Student: The linear projector is supposed to give the ground state with no time-step error. But it is an exponential cut off after first order, and then we put random walkers on top of it. Why should I believe that?

Lecturer: Let us derive it and mark what we use. H is a real symmetric matrix in a finite orthonormal basis of determinants, with eigenvalues E₀ < E₁ ≤ … ≤ E_max. Choose a time step τ > 0, measured in inverse energy, and a shift S. With a prime marking the value after one step, the coefficient vector c is updated by

c′ = Pc,  P = 1 − τ(H − S).  (1)

For every τ, an eigenvector of H with eigenvalue Eₖ is an eigenvector of P with eigenvalue λₖ = 1 − τ(Eₖ − S). If the starting vector overlaps the ground state, the direction of c converges to that state provided λ₀ exceeds every other λₖ in modulus. The λₖ decrease as Eₖ increases, so the condition is that λ₀ plus the eigenvalue belonging to E_max be positive. For S below the midpoint of the spectrum this reads

τ < 2/(E_max + E₀ − 2S).  (2)

At S = E₀ the bound is 2/(E_max − E₀). There λ₀ = 1, and the first excited component is multiplied by 1 − τ(E₁ − E₀) per step. The time step sets the rate of convergence and is absent from the limit.

Student: That is matrix algebra. Walkers are random.

Lecturer: Let a random step give c′ = Pc + η, where the noise η has zero mean whatever the history, and write ⟨…⟩ for the average over runs. If S is a number fixed beforehand, then ⟨c′⟩ = P⟨c⟩, and the whole argument applies to the mean vector. That is the assumption to examine: I took P out of the average, which requires S to be uncorrelated with c.

Student: Then fix S and be done with it.

Lecturer: The ground-state component of ⟨c⟩ would then grow or decay geometrically unless S equals E₀, the number we are looking for. To hold the population steady, we let S respond to c. With Cov(S, c) = ⟨Sc⟩ − ⟨S⟩⟨c⟩, the averaged step becomes

⟨c′⟩ = [1 − τ(H − ⟨S⟩)]⟨c⟩ + τ Cov(S, c).

In a stationary state ⟨c′⟩ = ⟨c⟩, so

(H − ⟨S⟩)⟨c⟩ = Cov(S, c).  (3)

The eigenvalue equation has acquired a source term. The resulting error is called the population-control bias.

Student: But τ has cancelled from (3). So there is still no time-step error.

Lecturer: The covariance comes from a random process that contains τ, so we have to calculate it. Take the Hubbard dimer with hopping t > 0, on-site repulsion U > 0 and two electrons of opposite spin. The determinant |ij⟩ has the up electron on site i and the down electron on site j, with the up creation operator written first. The ionic determinants |11⟩ and |22⟩ have diagonal element U, and the covalent ones |12⟩ and |21⟩ have zero. Each covalent determinant is coupled to each ionic one by −t. The characteristic polynomial is E(E − U)(E² − UE − 4t²), so with Δ = √(U² + 16t²) the spectrum is

E₀ = (U − Δ)/2,  E₁ = 0,  E₂ = U,  E_max = (U + Δ)/2.

Hence E_max − E₀ = Δ and E_max + E₀ = U. Let a be the sum of the two covalent coefficients and b the sum of the two ionic ones. Adding the rows of (1) in pairs gives

a′ = (1 + τS)a + 2tτb,
b′ = 2tτa + [1 − τ(U − S)]b.  (4)

Student: You have lost two states, and one is the first excited state.

Lecturer: Those two are |12⟩ − |21⟩ at energy 0 and |11⟩ − |22⟩ at energy U. Both have a = b = 0, so they drop out of the sums, and the gap that governs a and b is Δ.

Now the feedback. Let N = a + b be the number of walkers and x = b/N their ionic share. Adding the two lines of (4) gives a′ + b′ = N[1 + τ(S + 2t − Ux)]. The total is therefore conserved if at each step we choose

S = Ux − 2t.  (5)

The ground state keeps its total at S = E₀, so its ionic share is x₀ = (E₀ + 2t)/U. This makes S an estimator of the energy as well.

Student: And what is the noise?

Lecturer: I assume the following model, with a and b non-negative integers. Each ionic walker dies with probability q = τ(U − S). Each covalent walker spawns an ionic one with probability p = 2tτ. These events are independent, and they determine b′. Then I set a′ = N − b′. The mean of b′ is the second line of (4), and because of (5) the mean of a′ is the first, so the noise has zero mean as required.

Since S lies between −2t and U − 2t, both probabilities lie strictly between 0 and 1 if

τ < 1/(U + 2t),  (6)

which I assume from here on. It implies τ < 2/Δ, because Δ < U + 4t. Every value of b can then be reached from every other in one step. This finite Markov chain therefore has a unique stationary distribution, and time averages converge to averages over it. From now on ⟨…⟩ means that average.

Student: So each step is unbiased. I still don't see where a bias could come from.

Lecturer: From the product Sb in (4), which is quadratic in x once (5) is inserted. Multiply the second line of (4) by U/N and eliminate x in favour of S:

S′ = S + τ(S² − US − 4t²) + ξ = S + τ(S − E₀)(S − E_max) + ξ.

Here ξ is U/N times the deviation of b′ from its mean at given b. For the error δ = S − E₀, and with λ = 1 − τΔ, this is

δ′ = λδ + τδ² + ξ.  (7)

Without noise, δ = 0 is a fixed point for every τ, so the feedback by itself does not move the answer. With noise, average (7) and use ⟨δ′⟩ = ⟨δ⟩ and ⟨ξ⟩ = 0:

⟨δ⟩ = ⟨δ²⟩/Δ.  (8)

Nothing has been expanded so far. Fluctuations of either sign raise the mean shift, so ⟨S⟩ lies above E₀ at every finite N. A longer run converges to that raised value.

Student: Equation (8) trades one unknown for another.

Lecturer: So we need the second moment. The deaths and the spawnings are two independent binomial variables. At given x the variance of ξ is therefore v/N, with

v = U²[(1 − x)p(1 − p) + xq(1 − q)].

Square (7) and average. The cross terms with ξ vanish, which leaves

(1 − λ²)⟨δ²⟩ = ⟨v⟩/N + 2λτ⟨δ³⟩ + τ²⟨δ⁴⟩.  (9)

For large N at fixed τ, I keep the first term on the right and evaluate v at x₀.

Student: You are dropping the higher moments because they are inconvenient. Why should they be small?

Lecturer: Write (7) as δ′ = [1 − τ(E_max − S)]δ + ξ. Over the whole range of S, the product τ(E_max − S) lies between τ(2t − E₀), which is positive, and τ(E_max + 2t), which is below 2 by (6). So the modulus of the bracket is at most some ρ < 1 that does not depend on N. Minkowski's inequality then gives

(1 − ρ)⟨δ⁴⟩^(1/4) ≤ ⟨ξ⁴⟩^(1/4).

At given x, ξ is U/N times a sum of N independent bounded terms of zero mean, so its third and fourth moments are O(N⁻²). Hence ⟨δ⁴⟩ = O(N⁻²), and the same holds for higher moments because δ is bounded. The Cauchy–Schwarz inequality gives ⟨δ²⟩ = O(1/N), and (8) gives ⟨δ⟩ = O(1/N). Since v is a polynomial in δ, its mean differs from its value v₀ at x₀ by O(1/N).

For the third moment, cube (7) and average. Then (1 − λ³)⟨δ³⟩ is a sum of ⟨ξ³⟩, of 3⟨(λδ + τδ²)v⟩/N, and of moments of δ of order four and higher. Each is O(N⁻²). So everything I dropped from (9) is O(N⁻²).

Student: All right. What is left?

Lecturer: At x₀ the mean numbers of spawnings and deaths balance, (1 − x₀)p = x₀q, so v₀ = U²(1 − x₀)p(2 − p − q). Inserting q = τE_max and 1 − x₀ = (E_max − 2t)/U gives

v₀ = 2tτU(E_max − 2t)[2 − τ(E_max + 2t)].

Divide by N(1 − λ²) = NτΔ(2 − τΔ) to get ⟨δ²⟩, and then by Δ according to (8). The first correction is

⟨S⟩ − E₀ = B/N + O(N⁻²),  (10)

B = B₀[1 − τ(E₀ + 2t)/(2 − τΔ)],  B₀ = 2tU(E_max − 2t)/Δ².

So the time step is back, in the coefficient of 1/N. Since E₀ + 2t is positive, B decreases as τ grows. As τ goes to zero, B rises to B₀, so shortening the step does not remove the bias.

Student: How large is it? It might be too small to matter.

Lecturer: At U/t = 8 we have E₀ = −0.472 t, E_max = 8.47 t and Δ = 8.94 t. The convergence bound at S = E₀ is τt < 0.224, and the sampling condition (6) is τt < 0.100. The limiting coefficient is B₀ = 1.29 t.

Assume N = 100 walkers and two time steps, τt = 0.02 and τt = 0.08. With the shift fixed at E₀, the first excited component of the mean vector would be multiplied by 0.991 and 0.962 per step, and the mean vector would have the same limit for both time steps. With feedback, the leading term of (10) is 0.0127 t for the shorter step and 0.0117 t for the longer. These are 2.70 % and 2.48 % of |E₀|. Their difference, 0.0010 t, is a time-step dependence of the mean energy. To bring the leading term down to one percent of |E₀| at the shorter step takes about 270 walkers.

Student: Can you check (10) without expanding in 1/N?

Lecturer: Yes. The probability of going from b to b′ is the convolution of the two binomial distributions, and the stationary distribution solves a linear system with N + 1 unknowns. Solve it for assumed populations of 10 and 20, and form f(N) = N(⟨S⟩ − E₀)/t, which should tend to B/t. The combination 2f(20) − f(10) cancels a term proportional to 1/N in f.

For τt = 0.02: f(10) = 1.418, f(20) = 1.340, combination 1.263, against B/t = 1.273.

For τt = 0.08: f(10) = 1.299, f(20) = 1.231, combination 1.163, against B/t = 1.171.

Both combinations agree with B/t to within 2 percent, and at both populations the longer step has the smaller bias.

The scaled bias N(⟨S⟩ − E₀)/t is plotted against the time step at U/t = 8, over the range allowed by (6). The exact values for 10 and 20 walkers lie above the large-N curve B/t, and their combinations fall close to it. As the step shrinks, the curve rises to B₀/t = 1.29 instead of going to zero.

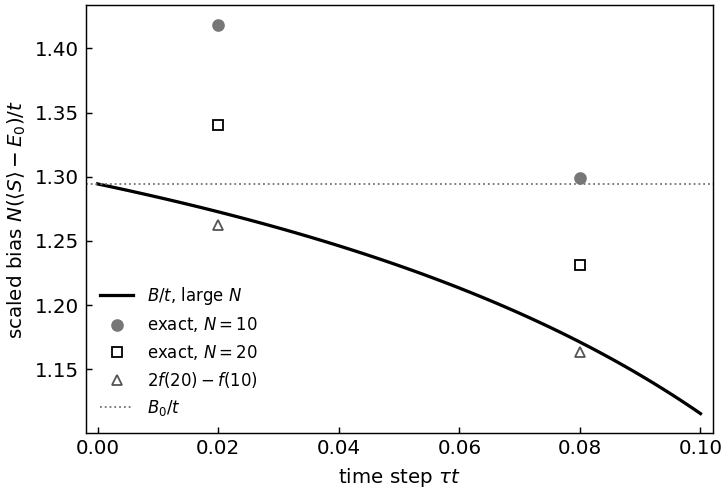

Student: Perhaps the shift is just a poor estimator. I would project the mean vector onto a trial state instead.

Lecturer: The mean vector itself is displaced. By (5) and (10), ⟨x⟩ = x₀ + B/(UN) to first order. Take the trial state φ = |12⟩ + |21⟩. The projected energy is

E_p = φᵀH⟨c⟩/φᵀ⟨c⟩ = −2t⟨b⟩/⟨a⟩ = −2t⟨x⟩/(1 − ⟨x⟩).

This equals E₀ at ⟨x⟩ = x₀, and its slope there is −2t/(1 − x₀)². Hence

E_p − E₀ = −2tUB/[N(E_max − 2t)²] + O(N⁻²).  (11)

With 100 walkers the leading term is −0.00486 t for the shorter step and −0.00447 t for the longer. At this U/t it is smaller in magnitude than the bias of the shift. It has the opposite sign and the same relative dependence on τ.

Student: How much of this belongs to your particular sampling rule?

Lecturer: Equation (3) needs zero-mean noise and a stationary state. Equation (8), and with it the sign of the bias, needs in addition the dimer and a total held fixed with the shift (5). The coefficient B uses the binomial variance, so the numbers are those of this model.

Student: Then what survives of the original claim?

Lecturer: With a prescribed shift that satisfies (2), the mean vector converges in direction to the ground state, with no time-step error. With the feedback (5), the mean shift is off by B/N to leading order, and B depends on τ. At any fixed time step allowed by (6), the bias and its time-step dependence vanish together as N goes to infinity.